\section*{How an Ellingham line responds when a melting point or latent heat changes}

\subsection*{Question}

A film of a contact metal M lies under its monoxide MO, in a process gas that contains oxygen. The pair has the formula type of Pb/PbO, and on heating the metal melts first and the oxide second. One parameter or condition is then changed while the others stay fixed. In which direction does the Ellingham line above both melting points move, by how much, and what happens to the oxygen pressure at which metal and oxide coexist?

The pair is a model system. Its thermal parameters are assumed, and the results belong to the model.

\subsection*{Conventions and the kink rule}

The reaction is written for one mole of O$_2$:
\begin{equation}
\frac{2x}{y}\,\mathrm{M}+\mathrm{O_2}=\frac{2}{y}\,\mathrm{M}_x\mathrm{O}_y .
\label{eq:reaction}
\end{equation}
Oxygen is an ideal gas with standard pressure $p^\circ=100$ kPa. Metal and oxide are pure bulk phases, and the chemical potentials of their condensed phases are taken as independent of pressure. With molar chemical potentials $\mu$, the standard reaction Gibbs energy is
\begin{equation}
\Delta G^\circ=\frac{2}{y}\,\mu_{\mathrm{ox}}-\frac{2x}{y}\,\mu_{\mathrm{M}}-\mu^\circ_{\mathrm{O_2}} .
\label{eq:dG}
\end{equation}
The Ellingham line is $\Delta G^\circ$ plotted against temperature $T$.

At fixed pressure $d\mu/dT=-s$, where $s$ is the molar entropy. The slope of the line is therefore
\begin{equation}
\frac{d\Delta G^\circ}{dT}=-\Delta S^\circ,\qquad
\Delta S^\circ=\frac{2}{y}\,s_{\mathrm{ox}}-\frac{2x}{y}\,s_{\mathrm{M}}-s^\circ_{\mathrm{O_2}} .
\label{eq:slope}
\end{equation}

Let the metal melt at $T_{\mathrm M}$ and absorb the latent heat $L$ per mole of M atoms. Let the oxide melt at $T_{\mathrm O}$ and absorb $Q$ per mole of formula units M$_x$O$_y$. At a transition temperature the two phases have equal $\mu=h-Ts$, so the line is continuous there. The same equality fixes the entropy step as the latent heat divided by the transition temperature. Equation (\ref{eq:slope}) turns these steps into changes of slope:
\begin{equation}
\mbox{metal: } +\frac{2x}{y}\frac{L}{T_{\mathrm M}},\qquad
\mbox{oxide: } -\frac{2}{y}\frac{Q}{T_{\mathrm O}} .
\label{eq:kinks}
\end{equation}
The signs differ because the metal is a reactant and the oxide a product. A line that rises with $T$ becomes steeper when the metal melts. It becomes flatter when the oxide melts, provided that its slope stays positive. Heat capacities do not enter (\ref{eq:kinks}). The rule also covers boiling, if the transition temperature is the boiling point at $p^\circ$ and the vapour is taken at $p^\circ$.

\subsection*{The line of the model}

For MO, $x=y=1$, and both stoichiometric factors in (\ref{eq:kinks}) equal 2. The reaction heat capacity is set to zero for each combination of phases, so that every segment is straight. Two phases of one substance then have equal heat capacities, and for the metal
\begin{equation}
\mu_{\mathrm M}^{\mathrm{liquid}}-\mu_{\mathrm M}^{\mathrm{solid}}
=L\left(1-\frac{T}{T_{\mathrm M}}\right).
\label{eq:melt}
\end{equation}
The oxide obeys the same relation with $Q$ and $T_{\mathrm O}$. Let $\Delta H_0$ and $\Delta S_0$ be the reaction enthalpy and entropy with both solids present. Insertion into (\ref{eq:dG}) gives, for $T>T_{\mathrm O}>T_{\mathrm M}$,
\begin{equation}
\Delta G^\circ=\Delta H_0-T\Delta S_0
+2L\left(\frac{T}{T_{\mathrm M}}-1\right)
-2Q\left(\frac{T}{T_{\mathrm O}}-1\right).
\label{eq:line}
\end{equation}
Between the melting points the last term is absent. Below $T_{\mathrm M}$ both melting terms are absent.

The assumed parameters are
\begin{itemize}
\item $\Delta H_0=-440$ kJ/mol and $\Delta S_0=-200$ J/(mol K), per mole of O$_2$;
\item $L=5$ kJ/mol and $T_{\mathrm M}=600$ K for the metal;
\item $Q=25$ kJ/mol and $T_{\mathrm O}=1200$ K for the oxide.
\end{itemize}
The slope starts at 200 J/(mol K). It rises by 16.7 to 217 J/(mol K) at the first kink, and falls by 41.7 to 175 J/(mol K) at the second. The last segment is flatter than the first, because the oxide kink is the larger one.

The coexistence pressure follows from the reaction Gibbs energy at oxygen pressure $p$, which is $\Delta G^\circ-RT\ln(p/p^\circ)$. It vanishes at
\begin{equation}
p_{\mathrm{eq}}=p^\circ\exp\left(\frac{\Delta G^\circ}{RT}\right).
\label{eq:peq}
\end{equation}
For $p<p_{\mathrm{eq}}$ the oxide is reduced to metal, and for $p>p_{\mathrm{eq}}$ the metal is oxidised. At the probe temperature $T=1400$ K, (\ref{eq:line}) and (\ref{eq:peq}) give $\Delta G^\circ=-155.0$ kJ/mol and $p_{\mathrm{eq}}=0.165$ Pa.

The Gibbs--Helmholtz relation checks this value by way of the enthalpies:
\begin{equation}
\frac{d}{dT}\left(\frac{\Delta G^\circ}{T}\right)=-\frac{\Delta H^\circ}{T^2}.
\label{eq:gh}
\end{equation}
The reaction enthalpy is $\Delta H_0-2L$ between the melting points and $\Delta H_0-2L+2Q$ above them. Integration of (\ref{eq:gh}) from $T_{\mathrm M}$ to the probe temperature reproduces $\Delta G^\circ$.

\subsection*{How to predict a response}

Ask first which chemical potential the change lowers. A lower $\mu_{\mathrm M}$ favours the metal, raises the line and raises $p_{\mathrm{eq}}$. A lower $\mu_{\mathrm{ox}}$ favours the oxide and does the opposite.

Then estimate the size. For small changes of the four melting parameters, differentiation of (\ref{eq:line}) gives
\begin{eqnarray}
\delta\Delta G^\circ&=&2\left(\frac{T}{T_{\mathrm M}}-1\right)\delta L
-\frac{2LT}{T_{\mathrm M}^2}\,\delta T_{\mathrm M}\nonumber\\
&&-\,2\left(\frac{T}{T_{\mathrm O}}-1\right)\delta Q
+\frac{2QT}{T_{\mathrm O}^2}\,\delta T_{\mathrm O}.
\label{eq:response}
\end{eqnarray}
The brackets act as lever arms. A kink turns the line about its own melting point, so its effect grows with the distance from that point. In changes 1 to 6 the properties of the solids, and with them $\Delta H_0$ and $\Delta S_0$, stay fixed. At fixed $p^\circ$, a displacement $\delta\Delta G^\circ$ multiplies $p_{\mathrm{eq}}$ by $\exp(\delta\Delta G^\circ/RT)$.

\subsection*{Change 1: a larger latent heat of the metal}

\textbf{Reasoning.} At fixed $T_{\mathrm M}$, a larger $L$ means a larger entropy of the liquid metal. Above $T_{\mathrm M}$ this lowers $\mu_{\mathrm M}$. The line must rise, and the oxide becomes easier to reduce. The lever arm is $T/T_{\mathrm M}-1=1.33$.

\textbf{Calculation.} Let $L$ rise to an assumed 6 kJ/mol. Equation (\ref{eq:line}) is linear in $L$, so the first term of (\ref{eq:response}) holds for a finite step:
\begin{equation}
\delta\Delta G^\circ=2\,\delta L\left(\frac{T}{T_{\mathrm M}}-1\right)
=+2.67\ \mathrm{kJ/mol}.
\end{equation}
The coexistence pressure is multiplied by 1.26.

\subsection*{Change 2: a higher melting point of the metal}

\textbf{Reasoning.} At fixed $L$, a higher $T_{\mathrm M}$ acts twice in the same direction. The upward kink comes later, and it is smaller because $L$ is divided by a higher temperature. The line must fall.

For a rise of $T_{\mathrm M}$ to an assumed 650 K, the second term of (\ref{eq:response}) predicts $-1.94$ kJ/mol.

\textbf{Calculation.} The difference of two lines (\ref{eq:line}), with new melting point $T_{\mathrm M}'$, is
\begin{equation}
\delta\Delta G^\circ=-2LT\left(\frac{1}{T_{\mathrm M}}-\frac{1}{T_{\mathrm M}'}\right)
=-1.79\ \mathrm{kJ/mol}.
\label{eq:change2}
\end{equation}
Its ratio to the linear estimate is $T_{\mathrm M}/T_{\mathrm M}'$, so the estimate overstates the fall. The pressure is multiplied by 0.857.

The quantity held fixed matters. If the entropy of melting $L/T_{\mathrm M}$ is held instead of $L$, the kink keeps its size and merely comes later. The line then falls by $2(L/T_{\mathrm M})(T_{\mathrm M}'-T_{\mathrm M})=0.833$ kJ/mol. The fall at fixed $L$ is larger than this by the factor $T/T_{\mathrm M}'=2.15$.

\subsection*{Change 3: a larger latent heat of the oxide}

\textbf{Reasoning.} A larger $Q$ at fixed $T_{\mathrm O}$ lowers $\mu_{\mathrm{ox}}$ above $T_{\mathrm O}$. The line must fall, and reduction needs a lower oxygen pressure. The lever arm is $T/T_{\mathrm O}-1=0.167$, which is shorter than that of the metal.

\textbf{Calculation.} Let $Q$ rise to an assumed 30 kJ/mol, the same relative increase as in change 1. Then
\begin{equation}
\delta\Delta G^\circ=-2\,\delta Q\left(\frac{T}{T_{\mathrm O}}-1\right)
=-1.67\ \mathrm{kJ/mol},
\end{equation}
and the pressure is multiplied by 0.867.

Compare this with change 1. The oxide kink grows by 8.33 J/(mol K), the metal kink by 3.33 J/(mol K). Nevertheless the metal displaces the line further at the probe temperature, because its kink has acted over a longer interval. A change of slope and a displacement of the line are different responses and can rank in opposite order.

\subsection*{Change 4: a higher melting point of the oxide}

\textbf{Reasoning.} This is the mirror image of change 2. At fixed $Q$ the downward kink comes later and is smaller. The line must rise.

\textbf{Calculation.} For an assumed new melting point $T_{\mathrm O}'=1250$ K, still below the probe temperature,
\begin{equation}
\delta\Delta G^\circ=2QT\left(\frac{1}{T_{\mathrm O}}-\frac{1}{T_{\mathrm O}'}\right)
=+2.33\ \mathrm{kJ/mol}.
\label{eq:change4}
\end{equation}
The pressure is multiplied by 1.22. The shift in kelvin equals that of change 2, and the response is larger because $Q/(T_{\mathrm O}T_{\mathrm O}')$ exceeds $L/(T_{\mathrm M}T_{\mathrm M}')$.

The displacement $\delta\Delta G^\circ$ is plotted against temperature for changes 1 to 4, each made alone from the model values $L=5$ kJ/mol, $T_{\mathrm M}=600$ K, $Q=25$ kJ/mol and $T_{\mathrm O}=1200$ K. The curve of change 3 is steeper than that of change 1 but starts only at $T_{\mathrm O}$, so at the probe temperature of 1400 K it is still closer to zero. In changes 2 and 4 the displacement grows fastest between the old and the new melting point, and more slowly above them.

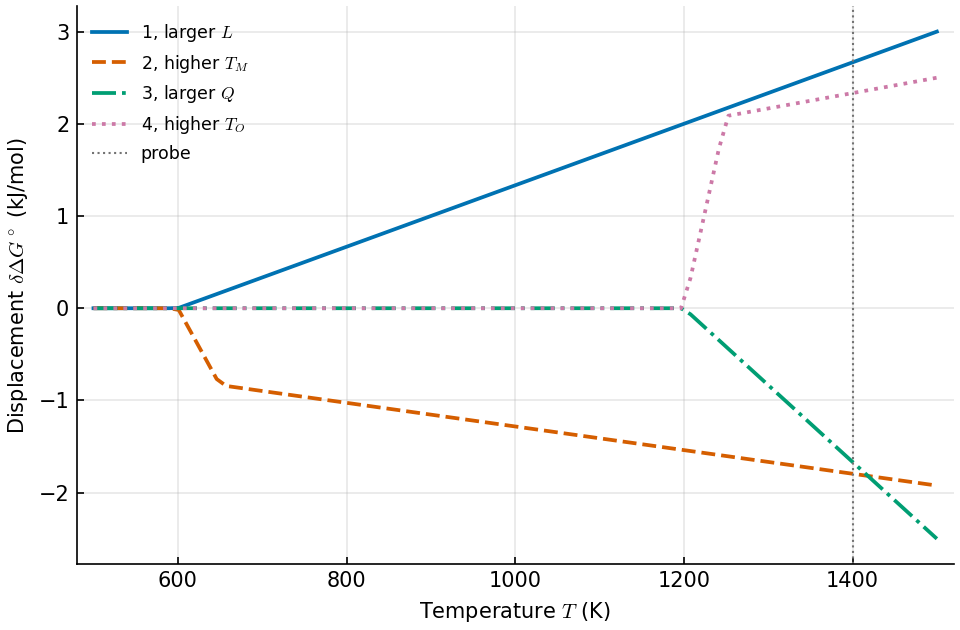

\subsection*{Change 5: the oxide stays liquid below its melting point}

\textbf{Reasoning.} Cool the pair to 1150 K and suppose that the oxide does not crystallise. Below $T_{\mathrm O}$ the liquid has the higher chemical potential. The line of the supercooled oxide must therefore lie above the line of the solid oxide, and the supercooled oxide is easier to reduce. On the diagram, the last segment is extended backwards past its kink.

\textbf{Calculation.} Relation (\ref{eq:melt}), written for the oxide, gives
\begin{equation}
\delta\Delta G^\circ=2Q\left(1-\frac{T}{T_{\mathrm O}}\right)
=+2.08\ \mathrm{kJ/mol}.
\end{equation}
At this temperature the coexistence pressure is multiplied by 1.24. A supercooled metal gives the opposite sign: its $\mu_{\mathrm M}$ is raised, so its line lies below that of the solid metal.

\subsection*{Change 6: less oxygen in the process gas}

\textbf{Reasoning.} The gas pressure $p$ does not enter $\Delta G^\circ$, so neither the line nor its kinks move. The condition for reduction does move. The reaction enthalpy is negative on all three segments, and by (\ref{eq:gh}) and (\ref{eq:peq}) $p_{\mathrm{eq}}$ rises with temperature. A lower $p$ is matched at a lower temperature, so the threshold $T^*$ for reduction must fall.

\textbf{Calculation.} On the last segment, write $\Delta G^\circ=a+bT$ with
\begin{equation}
a=\Delta H_0-2L+2Q,\qquad
b=-\Delta S_0+\frac{2L}{T_{\mathrm M}}-\frac{2Q}{T_{\mathrm O}}.
\end{equation}
Setting this equal to $RT\ln(p/p^\circ)$ yields
\begin{equation}
T^*=\frac{-a}{b-R\ln(p/p^\circ)} .
\label{eq:threshold}
\end{equation}
At $p=0.1$ Pa the threshold is 1380 K. At $p=0.01$ Pa it is 1294 K, lower by 85.5 K. Both values lie above $T_{\mathrm O}$, as the use of the last segment requires.

\subsection*{Change 7: another standard pressure}

\textbf{Reasoning.} A lower standard pressure lowers $\mu^\circ_{\mathrm{O_2}}$, which enters (\ref{eq:dG}) with a minus sign. The plotted line must rise. The physical coexistence pressure cannot depend on the choice of reference, and the melting kinks keep their sizes.

\textbf{Calculation.} With the new standard pressure $p^{\circ\prime}=1$ kPa,
\begin{equation}
\delta\Delta G^\circ=-RT\ln\frac{p^{\circ\prime}}{p^\circ}
=+53.6\ \mathrm{kJ/mol}
\end{equation}
at 1400 K. The shift is proportional to $T$, so it adds the same amount to the slope of every segment. In (\ref{eq:peq}) the new prefactor cancels the new exponential factor, and $p_{\mathrm{eq}}$ remains 0.165 Pa.

\subsection*{Summary of the displacements}

The first four rows refer to 1400 K and the fifth to 1150 K.

\begin{center}
\begin{tabular}{lrr}
\hline
Change & $\delta\Delta G^\circ$ (kJ/mol) & factor on $p_{\mathrm{eq}}$\\
\hline
1: larger $L$ & $2.67$ & 1.26\\
2: higher $T_{\mathrm M}$, fixed $L$ & $-1.79$ & 0.857\\
3: larger $Q$ & $-1.67$ & 0.867\\
4: higher $T_{\mathrm O}$, fixed $Q$ & $2.33$ & 1.22\\
5: supercooled oxide & $2.08$ & 1.24\\
\hline
\end{tabular}
\end{center}

\subsection*{Two problems}

\textbf{Problem 1.} Keep the latent heats and melting points of the model, but let the oxide be M$_2$O$_3$. How large are the kinks?

\textbf{Answer.} Now $x=2$ and $y=3$, so the factors in (\ref{eq:kinks}) are $4/3$ for the metal and $2/3$ for the oxide. The slope rises by 11.1 J/(mol K) when the metal melts and falls by 13.9 J/(mol K) when the oxide melts. Both kinks are smaller than for MO, since one mole of O$_2$ now involves less metal and fewer formula units of oxide.

\textbf{Problem 2.} The oxide's melting point rises as in change 4. To what value must the metal's melting point move, at fixed $L$, to leave the line at the probe temperature where it was?

\textbf{Answer.} Change 4 raises the line, so $T_{\mathrm M}$ must rise as well. The sum of (\ref{eq:change2}) and (\ref{eq:change4}) vanishes for
\begin{equation}
\frac{1}{T_{\mathrm M}'}=\frac{1}{T_{\mathrm M}}
-\frac{Q}{L}\left(\frac{1}{T_{\mathrm O}}-\frac{1}{T_{\mathrm O}'}\right),
\end{equation}
which gives $T_{\mathrm M}'=667$ K. The probe temperature has dropped out: the two changes cancel at every temperature above $T_{\mathrm O}'$.